Spin and orbital angular momentum of light: decomposition, algebra, and a tight focus

1. Premises and conventions

I work with the free electromagnetic field in vacuum, in SI units. Repeated indices are summed, ε_ijk is the antisymmetric symbol with ε_123 = 1, and ε₀ is the vacuum permittivity. E, B and A⊥ are field vectors, k is a wave vector, |k| its length, κ = k/|k| its direction and ω = c|k|.

A gauge change A → A + ∇χ alters the longitudinal part of A alone, because ∇χ is longitudinal. The transverse part A⊥ is therefore gauge invariant. Without charges E is transverse, and

E = −∂A⊥/∂t, B = ∇×A⊥.

At t = 0 I expand

A⊥(r) = ∫d³k √(ħ/(2ε₀ω(2π)³)) [a(k) e^{ik·r} + a†(k) e^{−ik·r}],
E(r) = ∫d³k i√(ħω/(2ε₀(2π)³)) [a(k) e^{ik·r} − a†(k) e^{−ik·r}].

Here a(k) is a vector of three operators with k·a(k) = 0, and

[a_i(k), a_j†(k')] = P_ij δ³(k−k'), P_ij = δ_ij − κ_iκ_j.

All quadratic observables are normally ordered. For the general derivation I take states whose amplitudes are smooth in k, vanish near k = 0 and fall off fast at large |k|. The boundary terms in the partial integrations below then vanish, in r as well as in k.

2. Splitting J

The total angular momentum is J = ε₀∫d³r r×(E×B). I insert B = ∇×A⊥ and use

E×(∇×A⊥) = E_j∇A⊥_j − (E·∇)A⊥.

The second term contributes −ε₀∫d³r ε_ilm r_l E_n ∂_n A⊥_m to J_i. I integrate by parts. Since ∂_nE_n = 0, we have ∂_n(r_lE_n) = E_l, and the contribution becomes ε₀∫d³r ε_ilm E_l A⊥_m. Hence

J = L + S,
L = ε₀∫d³r E_j (r×∇) A⊥_j,
S = ε₀∫d³r E×A⊥.

Both parts contain E and A⊥ alone, so both are gauge invariant.

3. S in terms of photons

The r integral sets k' = ±k, and the product of the two square roots leaves ħ/(2ε₀). So

S = (iħ/2)∫d³k [a(k)×a(−k) + a(k)×a†(k) − a†(k)×a(k) − a†(k)×a†(−k)].

The first term changes sign under k → −k, because the two operators commute and the cross product is antisymmetric. Its integral is zero, and the same holds for the last term. In normal order a×a† = −a†×a, which gives

S = −iħ∫d³k a†(k)×a(k).

Now I choose real unit vectors e₁, e₂ with e₁×e₂ = κ, and set e_σ = (e₁ + iσe₂)/√2 for helicity σ = ±1. Then e_σ*×e_σ = iσκ, while e_+*×e_− = 0. With a = a_+e_+ + a_−e_− and the densities n_σ(k) = a_σ†a_σ,

S = ħ∫d³k κ [n_+(k) − n_−(k)].

For discrete modes the integral becomes a sum over k. A classical plane wave checks factor and sign: for A⊥ ∝ (cos ψ, −sin ψ, 0) with ψ = |k|z − ωt, the density ε₀(E×A⊥)_z equals the energy density ε₀E² divided by ω. That is ħ along +z for each energy ħω.

4. L in terms of photons

From r e^{ik·r} = −i∇_k e^{ik·r} I get (r×∇)e^{ik·r} = −(k×∇_k)e^{ik·r}. A partial integration in k moves the derivative onto a_j with a change of sign. The square root depends on |k| alone, so k×∇_k does not act on it:

(r×∇)A⊥_j = ∫d³k √(ħ/(2ε₀ω(2π)³)) [e^{ik·r}(k×∇_k)a_j + e^{−ik·r}(k×∇_k)a_j†].

I multiply by ε₀E_j and integrate over r. The term with two annihilation operators is proportional to ∫d³k a_j(−k)(k×∇_k)a_j(k). A partial integration followed by k → −k turns this integral into its own negative, since k×∇_k is even in k. It vanishes, and so does its counterpart with two creation operators. The two remaining terms are equal after normal ordering and one partial integration:

L = ħ∫d³k a_j† ℓ a_j, ℓ = −i k×∇_k.

5. One-photon operators

With the matrices (s_i)_jk = −iε_ijk, section 3 reads S_i = ħ∫d³k a_j†(s_i)_jk a_k. Thus J belongs to the one-photon operator j = ℓ + s. Since a = Pa, each operator O between a† and a may be replaced by POP. This projection decides the algebra.

Spin part. For transverse vectors v and w, the product w*×v is parallel to κ. Therefore

w*·(s_i v) = −i(w*×v)_i = κ_i w*·(Λv), Λ = κ·s,

which means P s_i P = κ_iΛ. The matrix Λ is the helicity: Λe_σ = σe_σ and Λκ = 0. It follows that Λ² = P.

Total part. Direct differentiation gives [ℓ_i, k_j] = iε_ijk k_k and ℓ_i|k| = 0, so [j_i, κ_j] = iε_ijk κ_k. Together with [s_i, s_j] = iε_ijk s_k,

[j_i, Λ] = iε_imn(κ_n s_m + κ_m s_n) = 0,

because an antisymmetric symbol meets a symmetric bracket. Hence j commutes with Λ, and with P = Λ². The one-photon operators on transverse amplitudes are

J_i: ħj_i, S_i: ħκ_iΛ, L_i: ħ(j_i − κ_iΛ).

All three keep an amplitude transverse.

6. From one photon to the field

Let Â = ∫d³k a†Aa and B̂ = ∫d³k a†Ba, where A and B keep amplitudes transverse. The basic commutator gives [Â, a] = −Aa and [Â, a†] = a†A, with A acting to the left in the second relation. Hence

[Â, B̂] = ∫d³k a†(AB − BA)a.

Field commutators thus follow from one-photon commutators.

7. The algebra

The matrix Λ is a function of k without derivatives, so it commutes with κ_j, and κ_iΛ commutes with κ_jΛ:

[S_i, S_j] = 0.

Since j commutes with Λ and rotates κ,

[J_i, S_j] = iħε_ijk S_k.

The components of j satisfy [j_i, j_j] = iε_ijk j_k, because ℓ and s each satisfy this relation and commute with each other. So [J_i, J_j] = iħε_ijk J_k. I now put L = J − S:

[L_i, S_j] = [J_i, S_j] − [S_i, S_j] = iħε_ijk S_k.

For two components of L I also need [S_i, J_j] = −[J_j, S_i] = iħε_ijk S_k. Then

[L_i, L_j] = [J_i, J_j] − [J_i, S_j] − [S_i, J_j] + [S_i, S_j]
= iħε_ijk(J_k − 2S_k)
= iħε_ijk(L_k − S_k).

A set of rotation generators G must satisfy [G_i, G_j] = iħε_ijk G_k. S fails because its components commute although S is not zero. L fails by the term −S_k. Their sum J passes.

The action of S on an amplitude shows what it does instead. The operator exp(−iβ·S/ħ), with a constant vector β, multiplies the helicity amplitude σ at k by exp(−iσβ·κ). This turns the polarisation about κ through the angle β·κ and leaves k in place.

8. Conservation

The Hamiltonian is H = ∫d³k ħω a_j†a_j, with one-photon operator ħω. It depends on |k| alone, so it commutes with j. It also commutes with κ_iΛ, which contains no derivative. Therefore

[H, S] = 0, [H, J] = 0, [H, L] = 0.

Spin and orbital parts are separately conserved in free space.

9. A circular beam behind a lens

I send a collimated beam of helicity +1 along +z, without a vortex phase, into a lens and focus it in vacuum. The model lens is lossless and rotationally symmetric. It turns each ray in its meridional plane by an angle θ and turns the polarisation vector with it. In spherical angles (θ, φ) of k, the incident vector (x̂ + iŷ)/√2 becomes

u = e^{iφ}(θ̂ + iφ̂)/√2.

This is a helicity +1 vector, so Λu = u. I resolve it along fixed axes:

along (x̂ + iŷ)/√2: cos²(θ/2), spin label +1, phase winding 0;
along ẑ: −e^{iφ} sin θ/√2, spin label 0, phase winding 1;
along (x̂ − iŷ)/√2: −e^{2iφ} sin²(θ/2), spin label −1, phase winding 2.

With ℓ_z = −i∂/∂φ, spin label and winding add up to 1 in each line, so j_z u = u. Section 5 then gives, per photon at angle θ,

S_z = ħ cos θ, L_z = ħ(1 − cos θ), J_z = ħ.

At θ = 0, the incident beam, this is S_z = ħ and L_z = 0. The lens moves ħ(1 − cos θ) from spin to orbit and leaves J_z unchanged. The squared components confirm L_z: sin²θ/2 + 2 sin⁴(θ/2) = 1 − cos θ.

For the average over the cone I assume uniform photon density across the pupil and the sine condition ρ = f sin θ, with pupil radius coordinate ρ and focal length f. The photon fraction in dθ is then proportional to ρ dρ, hence to sin θ cos θ dθ, up to the edge angle α. The sharp edge does no harm, since S_z and L_z contain no derivative in θ. With q = cos α,

⟨cos θ⟩ = ∫₀^α sin θ cos²θ dθ / ∫₀^α sin θ cos θ dθ
= 2(1 − q³)/(3(1 − q²))
= 2(1 + q + q²)/(3(1 + q)).

In the same way ⟨cos²θ⟩ = (1 + q²)/2. The mean weights of windings 0, 1 and 2 are

w₀ = (1 + 2⟨cos θ⟩ + ⟨cos²θ⟩)/4,
w₁ = (1 − ⟨cos²θ⟩)/2,
w₂ = (1 − 2⟨cos θ⟩ + ⟨cos²θ⟩)/4.

Numbers: in vacuum the numerical aperture is sin α. For sin α = 0.9 I find α = 64.2 degrees and q = 0.436. Per photon in the focused beam,

⟨S_z⟩ = 0.755 ħ,
⟨L_z⟩ = 0.245 ħ,

with weights w₀ = 0.776, w₁ = 0.203 and w₂ = 0.0213. The orbital part follows a second time as w₁ + 2w₂ = 0.245, and the sum ⟨S_z⟩ + ⟨L_z⟩ is the ħ per photon that entered the lens.

The spin part ⟨S_z⟩ is compared with the orbital part ⟨L_z⟩ as the numerical aperture sin α varies, for incident helicity +1, uniform photon density across the pupil and the sine condition. Tighter focusing lowers the spin part from ħ to 2ħ/3 and raises the orbital part from zero to ħ/3, so spin remains the larger share even at sin α = 1. The vertical line marks the aperture sin α = 0.9 used above, and the horizontal line the constant total ħ.

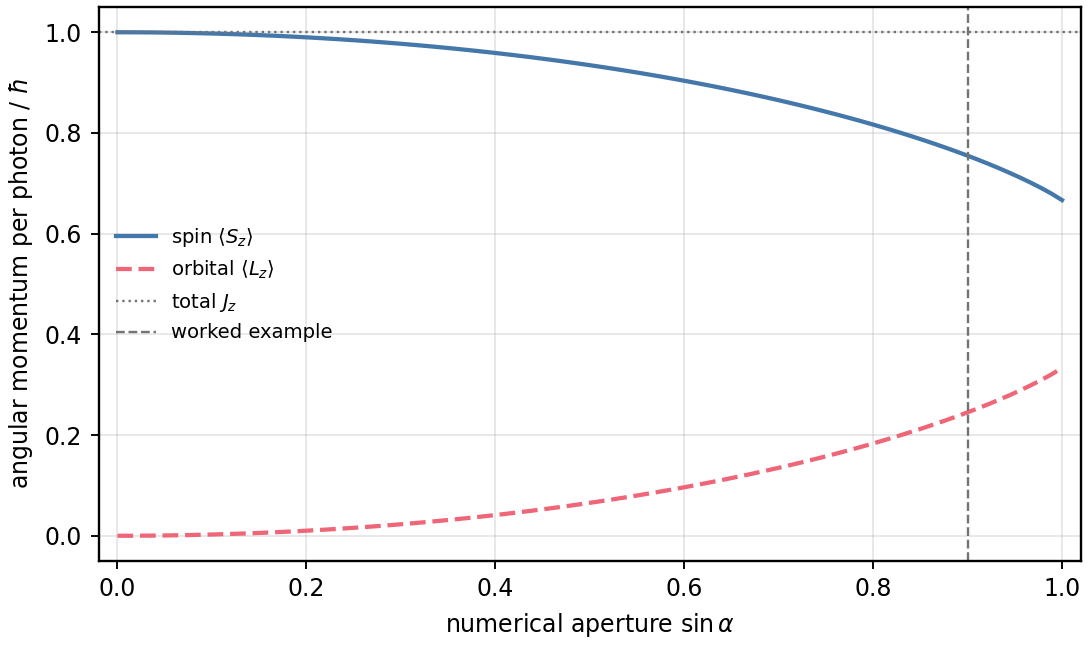

